# Phase ambiguity of the action as a density functional

Consider $N$ nonrelativistic electrons of mass $m$ during a fixed interval $t_0\le t\le t_1$ of length $\tau=t_1-t_0$. Their Hamiltonian is

$$\hat H_v(t)=\hat T+\hat W+\sum_{i=1}^N v(\mathbf r_i,t),$$

where $\hat T$ is the kinetic energy, $\hat W$ is a fixed interaction, and $v$ is a real potential energy of one electron. The Hamiltonians are taken to be self-adjoint. All states are normalized at every time, are differentiable in time, and lie in the domain of the Hamiltonians that act on them. A dot denotes a time derivative, and time integrals run from $t_0$ to $t_1$ unless other limits are shown.

The density $n(\mathbf r,t)$ of a state $\Psi(t)$ is defined by requiring, for every function $f(\mathbf r)$,

$$\Big\langle\Psi\Big|\sum_i f(\mathbf r_i)\Big|\Psi\Big\rangle=\int d^3r\,n(\mathbf r,t)f(\mathbf r),\qquad\text{so that}\qquad\int d^3r\,n=N. \tag{1}$$

The action of a path $\Psi(t)$ in the potential $v$ is

$$A_v[\Psi]=\int dt\,\langle\Psi(t)|\,i\hbar\,\partial_t-\hat H_v(t)\,|\Psi(t)\rangle . \tag{2}$$

The path need not solve the Schrödinger equation. The action is real, because a constant norm makes $\langle\Psi|\partial_t\Psi\rangle$ purely imaginary.

## Problem 1. A time-dependent phase

Let $\alpha(t)$ be real, continuously differentiable and independent of the electron coordinates, and put $\Psi_\alpha=e^{-i\alpha(t)}\Psi$.

(a) Compare the densities of $\Psi_\alpha$ and $\Psi$.

(b) Compare their actions at fixed $\hat H_v$.

(c) Find the difference of the actions when the two paths coincide at both ends.

**Solution.** (a) The factor $e^{-i\alpha}$ commutes with every operator that acts on the electron coordinates, and it cancels against its complex conjugate in an expectation value. By Eq. (1) the density is unchanged. The expectation value of $\hat H_v$ is unchanged for the same reason.

(b) The time derivative does act on the phase:

$$i\hbar\,\partial_t\Psi_\alpha=e^{-i\alpha}\left(i\hbar\,\partial_t+\hbar\dot\alpha\right)\Psi . \tag{3}$$

Since $\langle\Psi|\Psi\rangle=1$, the integrand of Eq. (2) gains the term $\hbar\dot\alpha$. Integration gives

$$A_v[\Psi_\alpha]=A_v[\Psi]+\hbar\left[\alpha(t_1)-\alpha(t_0)\right]. \tag{4}$$

Two paths with the same density at all times can therefore have different actions.

(c) The paths coincide at both ends when $\alpha(t_0)$ and $\alpha(t_1)$ are integer multiples of $2\pi$. The difference of the actions is then $2\pi\hbar k$, where the integer $k$ counts the windings of the phase. Fixing both end states removes the phase ambiguity from $e^{iA_v/\hbar}$, but it leaves this discrete ambiguity in $A_v$ itself.

## Problem 2. The potential that goes with the phase

Let $\Psi$ solve $i\hbar\,\partial_t\Psi=\hat H_u\Psi$ for a potential $u(\mathbf r,t)$, which may differ from the potential $v$ in the action.

(a) Find a potential for which $\Psi_\alpha$ solves the Schrödinger equation.

(b) Find the effect of adding a continuous function $c(t)$ to $u$ at fixed initial state, and the consequence for the density response function.

(c) Show that the action is unchanged if the state and the potential $v$ are transformed together.

**Solution.** (a) Equation (3) gives

$$i\hbar\,\partial_t\Psi_\alpha=\left(\hat H_u+\hbar\dot\alpha\right)\Psi_\alpha .$$

A function $c(t)$ added to the one-electron potential enters the Hamiltonian once for each electron, so that $\hat H_{u+c}=\hat H_u+Nc$. The state $\Psi_\alpha$ therefore evolves in the potential

$$u(\mathbf r,t)+c(t),\qquad c(t)=\frac{\hbar\,\dot\alpha(t)}{N}. \tag{5}$$

We call the combined change of phase and potential a gauge transformation. In the remaining problems this term refers to the spatially uniform transformation (5).

(b) A fixed initial state allows us to set $\alpha(t_0)=0$. Integrating Eq. (5) gives

$$\alpha(t)=\frac{N}{\hbar}\int_{t_0}^{t}dt'\,c(t'). \tag{6}$$

With this phase, $\Psi_\alpha$ solves the Schrödinger equation for $u+c$ and starts from the same state as $\Psi$. Unitary evolution has a unique solution for a given initial state, so $\Psi_\alpha$ is the state generated by $u+c$. By Problem 1, the potentials $u$ and $u+c$ produce the same density.

Define the response function $\chi$ by the first-order relation

$$\delta n(\mathbf r,t)=\int dt'\int d^3r'\,\chi(\mathbf r,t;\mathbf r',t')\,\delta u(\mathbf r',t').$$

The choice $\delta u=c(t')$ gives $\delta n=0$ for every $c$, and hence $\int d^3r'\,\chi(\mathbf r,t;\mathbf r',t')=0$. The map from $\delta u$ to $\delta n$ has no inverse until the uniform part of $\delta u$ has been fixed.

(c) Replacing $v$ by $v+c$ in Eq. (2) subtracts $N\int dt\,c$. For the $c$ of Eq. (5) this equals $\hbar[\alpha(t_1)-\alpha(t_0)]$ and cancels the shift in Eq. (4). Thus $A_{v+c}[\Psi_\alpha]=A_v[\Psi]$. The shift (4) arises when the state is transformed while the Hamiltonian in the action is held fixed.

## Problem 3. From the state to the density

Fix the initial state $\Psi(t_0)=\Psi_0$. Work in a class of potentials that contains $v$, is closed under the addition of continuous functions $c(t)$, and has the following uniqueness property: two potentials that generate the same density from $\Psi_0$ differ by a function of time alone. The Runge–Gross theorem supplies this property for potentials that are analytic in time apart from such a term. Its conditions are that the successive time derivatives of the current density exist at $t_0$, that the initial density is positive, and that the surface terms at infinity vanish.

Let $n$ be generated by a potential $u$ of the class, with state $\Psi_u$.

(a) Express $A_v[\Psi_u]$ through $n$, $u$ and $v$.

(b) Decide whether $n$, $v$ and $\Psi_0$ determine this number.

(c) Give conditions that turn it into a functional of the density.

**Solution.** (a) The Schrödinger equation for $\Psi_u$ gives

$$(i\hbar\,\partial_t-\hat H_v)\Psi_u=(\hat H_u-\hat H_v)\Psi_u .$$

The kinetic energy and the interaction cancel in the difference. Equation (1) then yields

$$A_v[\Psi_u]=\int dt\int d^3r\;n\,(u-v). \tag{7}$$

(b) The potentials that generate $n$ form the family $u+c(t)$. Within this family, Eq. (7) changes by

$$A_v[\Psi_{u+c}]-A_v[\Psi_u]=N\int dt\,c(t)=\hbar\,\alpha(t_1), \tag{8}$$

in agreement with Eqs. (4) and (6). A constant $c=S/(N\tau)$ shifts the action by an arbitrary real amount $S$. At given $n$, $v$ and $\Psi_0$ the action therefore takes every real value, and these data do not define a functional.

(c) A *gauge choice* is a rule that selects one member $u[n]$ from each family. It fixes the state $\Psi[n]$, including its phase, and so defines

$$A_v[n]=A_v[\Psi[n]]=\int dt\int d^3r\;n\,\big(u[n]-v\big). \tag{9}$$

We shall use four rules, each imposed at every time.

| Gauge | Condition |
|---|---|
| Asymptotic | $u\to u_\infty$, a prescribed constant, as $r\to\infty$ |
| Origin | $u(\mathbf 0,t)=0$ |
| Mean | $\int d^3r\,n\,(u-v)=0$ |
| Zero-energy | $\langle\Psi_u\vert\hat H_u\vert\Psi_u\rangle=0$ |

The first rule applies to potentials with a direction-independent limit at infinity, and the second to potentials that are finite at the origin. Adding $c$ to $u$ changes the left side of the first two conditions by $c$ and that of the last two by $Nc$. Each condition thus determines $c(t)$ uniquely.

In the mean gauge, Eq. (9) gives $A_v[n]=0$ for every density. In the zero-energy gauge, $\langle\Psi|i\hbar\,\partial_t|\Psi\rangle=\langle\hat H_u\rangle=0$, and Eq. (2) becomes

$$A_v[n]=-\int dt\,\langle\Psi[n]|\hat H_v|\Psi[n]\rangle . \tag{10}$$

Two gauges are related by a function $c[n](t)$, which may depend on the density. By Eq. (8), their actions differ by $\hbar\,\alpha[n](t_1)$.

## Problem 4. A derivative at fixed electron number

Call $\delta n$ *admissible* if it is the first-order change of the density along a differentiable family of potentials in the class, at fixed $\Psi_0$. A functional $G[n]$ has the derivative $g=\delta G/\delta n$ if

$$\delta G=\int dt\int d^3r\;g(\mathbf r,t)\,\delta n(\mathbf r,t)$$

for all admissible $\delta n$. Consider kernels $g$ that are continuous in $\mathbf r$ and $t$. Assume that every product $f(t)h(\mathbf r)$ of smooth, compactly supported functions with $\int d^3r\,h=0$ is a limit of admissible variations, and that the limit may be taken under the integral. The support of $f$ lies inside the time interval.

Show that $g$ is determined up to an additive function of time, and that it has no further freedom.

**Solution.** Every density integrates to $N$ at each time. Hence

$$\int d^3r\,\delta n(\mathbf r,t)=0,\qquad\int dt\int d^3r\;c(t)\,\delta n(\mathbf r,t)=0. \tag{11}$$

If $g$ represents $\delta G$, then so does $g+c(t)$.

Conversely, let $g_1$ and $g_2$ both represent $\delta G$, and put $D=g_1-g_2$. The integral of $D$ against every admissible variation vanishes. By the assumption, so does its integral against every product $f h$. Since $f$ is arbitrary, $\int d^3r\,D(\mathbf r,t)\,h(\mathbf r)=0$ at each time.

Choose $h$ as the difference of two peaks of unit weight centered at $\mathbf r_1$ and $\mathbf r_2$, and let their widths tend to zero. Continuity gives $D(\mathbf r_1,t)=D(\mathbf r_2,t)$ for any two points. The difference $D$ is therefore a function of time alone.

## Problem 5. The variation of the action

Choose a gauge in which $u[n]$ and $\Psi[n]$ are differentiable along the admissible variations, and let $u[n]-v$ be continuous.

(a) Compute $\delta A_v$ at fixed $v$.

(b) Find how each term changes under a change of gauge.

(c) Find a gauge-independent condition that selects the density generated by $v$.

**Solution.** (a) Varying Eq. (9) gives

$$\delta A_v=\int dt\int d^3r\,(u-v)\,\delta n+\int dt\int d^3r\;n\,\delta u .$$

To interpret the last term, linearize the Schrödinger equation:

$$i\hbar\,\partial_t\,\delta\Psi=\hat H_u\,\delta\Psi+\sum_i\delta u(\mathbf r_i,t)\,\Psi .$$

Together with the equation for $\Psi$, this gives

$$i\hbar\frac{d}{dt}\langle\Psi|\delta\Psi\rangle=-\langle\hat H_u\Psi|\delta\Psi\rangle+\langle\Psi|\hat H_u\,\delta\Psi\rangle+\int d^3r\;n\,\delta u .$$

The first two terms on the right cancel because $\hat H_u$ is self-adjoint. The fixed initial state makes $\delta\Psi(t_0)=0$, so integration over time yields the *end-point term*

$$b\equiv i\hbar\,\langle\Psi(t_1)|\delta\Psi(t_1)\rangle=\int dt\int d^3r\;n\,\delta u . \tag{12}$$

The state variation at $t_1$ follows by evolution from $\delta u$ at earlier times, so it cannot be prescribed independently. The variation of the action is

$$\delta A_v-b=\int dt\int d^3r\,\big(u[n]-v\big)\,\delta n . \tag{13}$$

(b) Change the gauge by $c[n](t)$, with the phase $\alpha[n](t)$ of Eq. (6). The state variation becomes $e^{-i\alpha}(\delta\Psi-i\,\delta\alpha\,\Psi)$. Equations (8) and (12) then give

$$\delta A_v\to\delta A_v+\hbar\,\delta\alpha(t_1),\qquad b\to b+\hbar\,\delta\alpha(t_1). \tag{14}$$

The difference $\delta A_v-b$ is invariant. On the right of Eq. (13) the kernel gains $c[n](t)$, which drops out by Eq. (11).

If $c$ is independent of the density, then $\delta\alpha=0$. The action shifts by a constant and $\delta A_v$ is unchanged. Where the derivative $\delta A_v/\delta n$ exists, it is the same in both gauges up to the function of time found in Problem 4.

If $c$ depends on the density and $\delta\alpha(t_1)\ne0$ for some admissible variation, then $\delta A_v$ itself changes. By Eq. (11), no function of time added to the derivative can represent this change.

(c) Require $\delta A_v=b$ for all admissible $\delta n$. By Eq. (13) and Problem 4, this is equivalent to

$$u[n](\mathbf r,t)=v(\mathbf r,t)+c(t). \tag{15}$$

By Problem 2, Eq. (15) implies that $n$ is the density generated by $v$. The converse follows from the uniqueness property of Problem 3. The condition thus determines the density and leaves $c(t)$ free.

## Problem 6. Two gauges with different variations

Take one electron in the well $v=\tfrac12m\omega^2r^2$. It starts in the real ground state $\phi_0$, of energy $E_0=\tfrac32\hbar\omega$. Consider the rigidly displaced densities $n=\phi_0^2(\mathbf r-Z\mathbf e_z)$, where $Z(t)$ is analytic and $Z(t_0)=\dot Z(t_0)=0$.

(a) Show that they are generated by $u=v-F(t)\,z+c(t)$, and find $F$.

(b) For analytic variations with $\delta Z=\delta\dot Z=0$ at both ends, compute $\delta A_v$ and $b$ in the origin gauge and in the mean gauge.

**Solution.** (a) Try

$$\Psi=e^{i\Phi}\phi_0(\mathbf r-Z\mathbf e_z),\qquad\Phi=\frac{m\dot Z\,(z-Z)}{\hbar}-\theta(t),\qquad\theta(t_0)=0 .$$

With $\phi_0$ evaluated at the displaced argument, differentiation and the eigenvalue equation for $\phi_0$ give

$$i\hbar\,\partial_t\Psi=e^{i\Phi}\Big[\big(-m\ddot Z(z-Z)+m\dot Z^2+\hbar\dot\theta\big)\phi_0-i\hbar\dot Z\,\partial_z\phi_0\Big],$$

$$\hat T\Psi=e^{i\Phi}\Big[\big(E_0-\tfrac12m\omega^2|\mathbf r-Z\mathbf e_z|^2+\tfrac12m\dot Z^2\big)\phi_0-i\hbar\dot Z\,\partial_z\phi_0\Big].$$

In $i\hbar\,\partial_t\Psi=(\hat T+u)\Psi$ the gradient terms and the terms in $r^2$ cancel. The terms linear in $z$ and the terms independent of position require

$$F=m(\ddot Z+\omega^2Z),\qquad\hbar\dot\theta=E_0+c-mZ\ddot Z-\tfrac12m\dot Z^2-\tfrac12m\omega^2Z^2. \tag{16}$$

(b) Since $\int d^3r\,z\,n=Z$, Eq. (9) becomes

$$A_v=\int dt\,(c-FZ).$$

The origin gauge has $c=0$, and the mean gauge has $c=FZ$. Define $\kappa=\int dt\,F\,\delta Z$. Two integrations by parts give $\int dt\,Z\,\delta F=\kappa$, so that $\delta\int dt\,FZ=2\kappa$. Hence $\delta A_v=-2\kappa$ in the origin gauge, while $\delta A_v=0$ in the mean gauge.

At $t_1$ both $\delta Z$ and $\delta\dot Z$ vanish, so the state varies by a pure phase, $\delta\Psi=-i\,\delta\theta\,\Psi$. Equations (12) and (16) give

$$b=\hbar\,\delta\theta(t_1)=\int dt\,\Big[\delta c-F\,\delta Z-m\frac{d}{dt}\big(Z\,\delta\dot Z\big)\Big]=\int dt\,\delta c-\kappa .$$

The results are as follows.

| Gauge | $\int dt\,\delta c$ | $\delta A_v$ | $b$ | $\delta A_v-b$ |
|---|---|---|---|---|
| Origin | $0$ | $-2\kappa$ | $-\kappa$ | $-\kappa$ |
| Mean | $2\kappa$ | $0$ | $\kappa$ | $-\kappa$ |

The right side of Eq. (13) is $\int dt\int d^3r\,(c-Fz)\,\delta n=-\kappa$, which agrees with the last column.

If $F$ is not identically zero, a variation $\delta Z$ proportional to $(t-t_0)^2(t_1-t)^2F(t)$ gives $\kappa\ne0$. The two gauges then assign different values of $\delta A_v$ to the same change of density.

The lines for $\delta A_v$ and $b$ in the two gauges meet only at zero displacement, where the density is the one generated by $v$. They are drawn for $Z=\zeta\sqrt{\hbar/m\omega}\,\sin^2[\omega(t-t_0)/2]$ over one period, $\tau=2\pi/\omega$, with the amplitude $\zeta$ varied by $\delta\zeta$, so that $\kappa=\tfrac12\pi\hbar\,\zeta\,\delta\zeta$. At every other amplitude both $\delta A_v$ and $b$ depend on the gauge, but their difference is $-\kappa$ in each.

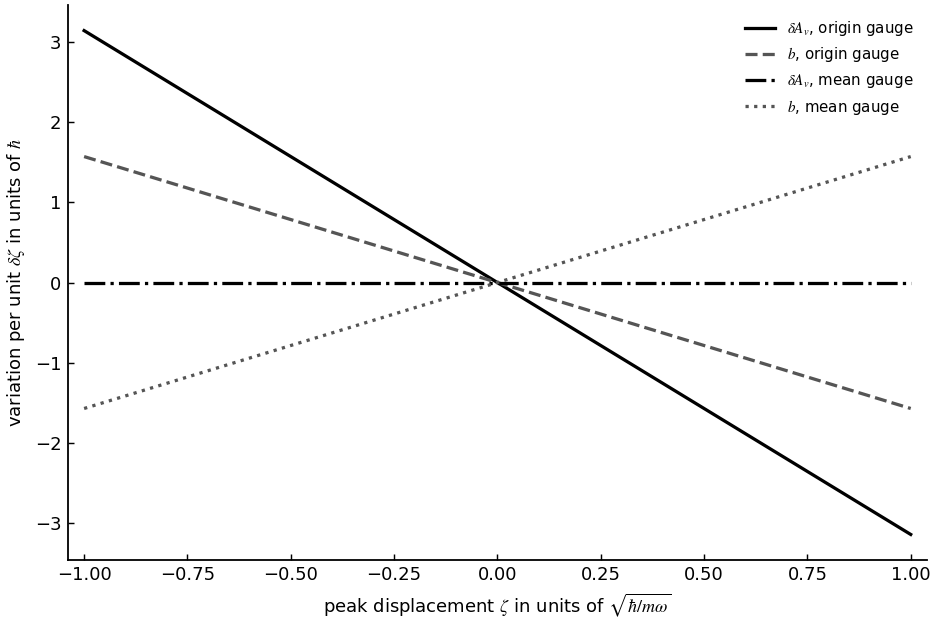

## Problem 7. Hydrogen 1s with and without its dynamical phase

Model hydrogen as one nonrelativistic electron bound to a fixed point proton, with spin omitted. With $q$ the elementary charge, define $a_0=4\pi\varepsilon_0\hbar^2/(mq^2)$ and $E_h=\hbar^2/(ma_0^2)$. The potential and the initial state are

$$v=-\frac{E_ha_0}{r},\qquad\Psi_0=\phi=\frac{e^{-r/a_0}}{\sqrt{\pi a_0^3}} .$$

Let $E$ be the energy of $\phi$, and compare the paths

$$\Psi_{\rm dyn}=e^{-iE(t-t_0)/\hbar}\,\phi,\qquad\Psi_{\rm stat}=\phi .$$

Take the potentials of this problem to lie in a class with the uniqueness property of Problem 3.

(a) Find the density, the action $A_v$ and the generating potential of each path. Evaluate the results for $\tau$ = 1 fs.

(b) Find the shortest interval for which the paths coincide at both ends, and the difference of their actions in that case.

(c) Identify gauges that select each path.

(d) Add $\delta u=\eta E_h\,e^{-2r/a_0}$ to the generating potential throughout the interval, with $\eta$ = 0.01. Find $\delta A_v$ and $b$ to first order in $\eta$ in each of these gauges.

**Solution.** (a) The Laplacian of the orbital is

$$\nabla^2\phi=\Big(\frac1{a_0^2}-\frac{2}{a_0r}\Big)\phi .$$

It follows that $\hat T\phi=(-\tfrac12E_h+E_ha_0/r)\phi$ and $\hat H_v\phi=E\phi$, with $E=-\tfrac12E_h$. Both paths have the static density $n_{1s}=\phi^2$.

For $\Psi_{\rm dyn}$, the operator $i\hbar\,\partial_t$ produces the factor $E$, which cancels $\hat H_v$. For $\Psi_{\rm stat}$ the time derivative vanishes. Equation (2) therefore gives

$$A_v[\Psi_{\rm dyn}]=0,\qquad A_v[\Psi_{\rm stat}]=-E\tau=\tfrac12E_h\tau . \tag{17}$$

The paths are related by $\Psi_{\rm stat}=e^{-i\alpha}\Psi_{\rm dyn}$ with $\alpha=-E(t-t_0)/\hbar$. The shift predicted by Eq. (4) is $\hbar\,\alpha(t_1)=-E\tau$, in agreement with Eq. (17).

The path $\Psi_{\rm dyn}$ is generated by $v$. By Eq. (5) with $N=1$, the path $\Psi_{\rm stat}$ is generated by $v+c$ with $c=-E$. Indeed $(\hat H_v-E)\phi=0=i\hbar\,\partial_t\phi$. Inserting $u-v=-E$ into Eq. (7) reproduces the action $-E\tau$.

For the stated interval, the potential shift is $c$ = 13.6 eV. The action of $\Psi_{\rm stat}$ is 13.6 eV fs, or 20.7 $\hbar$, while that of $\Psi_{\rm dyn}$ is zero.

(b) The paths first coincide again when $\alpha(t_1)=2\pi$. The interval then has the length

$$\tau_p=\frac{2\pi\hbar}{|E|}=\frac{4\pi\hbar}{E_h},$$

which is 0.304 fs. The two paths now share their initial state, their final state and their density at every time. Their actions differ by $-E\tau_p=2\pi\hbar$, the case $k=1$ of Problem 1.

(c) The potential $v$ vanishes at infinity, so the asymptotic gauge with $u_\infty=0$ selects $\Psi_{\rm dyn}$. The potential $v-E$ tends to $-E$, so the asymptotic gauge with $u_\infty=-E$ selects $\Psi_{\rm stat}$. Since $\langle\phi|\hat H_v-E|\phi\rangle=0$, the zero-energy gauge also selects $\Psi_{\rm stat}$.

(d) The perturbation produces the same $\delta n$ in all three gauges, because their potentials differ by functions of time. At the unperturbed density, $u-v$ equals $0$ or $-E$. The right side of Eq. (13) vanishes by Eq. (11), so $\delta A_v=b$ in each gauge.

The mean value of the perturbation is

$$\int d^3r\;n_{1s}\,\delta u=\frac{4\eta E_h}{a_0^3}\int_0^\infty dr\,r^2e^{-4r/a_0}=\frac{\eta E_h}{8}.$$

The perturbation vanishes at infinity, so it respects both asymptotic gauges without a further shift. In both of them Eq. (12) gives

$$\delta A_v=b=\frac{\eta E_h\tau}{8},$$

which is 0.0517 $\hbar$ for the stated values of $\eta$ and $\tau$.

In the zero-energy gauge, a shift $\delta c$ must accompany the perturbation to keep $\langle\hat H_u\rangle=0$. The variation of the state contributes nothing to this expectation value at first order, because $(\hat H_v-E)\phi=0$. Hence $\delta c=-\eta E_h/8$, and Eq. (12), applied to $\delta u+\delta c$, gives $b=0$. Equation (10) leads to the same result, since normalization gives $\delta\langle\hat H_v\rangle=2E\,\mathrm{Re}\langle\phi|\delta\Psi\rangle=0$.

| Gauge | Path | $u-v$ | $A_v[n_{1s}]$ | $\delta A_v$ | $\delta A_v-b$ |
|---|---|---|---|---|---|
| Asymptotic, $u_\infty=0$ | $\Psi_{\rm dyn}$ | $0$ | $0$ | $\eta E_h\tau/8$ | $0$ |
| Asymptotic, $u_\infty=-E$ | $\Psi_{\rm stat}$ | $E_h/2$ | $E_h\tau/2$ | $\eta E_h\tau/8$ | $0$ |
| Zero-energy | $\Psi_{\rm stat}$ | $E_h/2$ | $E_h\tau/2$ | $0$ | $0$ |

The first two gauges differ by a density-independent shift. They assign different actions to the 1s density and have the same variation $\delta A_v$. The last two gauges agree at the 1s density but differ at neighboring densities, so they assign the same action and have different variations. In all three, the 1s density satisfies $\delta A_v=b$, and this condition fixes its generating potential to be $-E_ha_0/r+c(t)$ with $c(t)$ left to the gauge choice.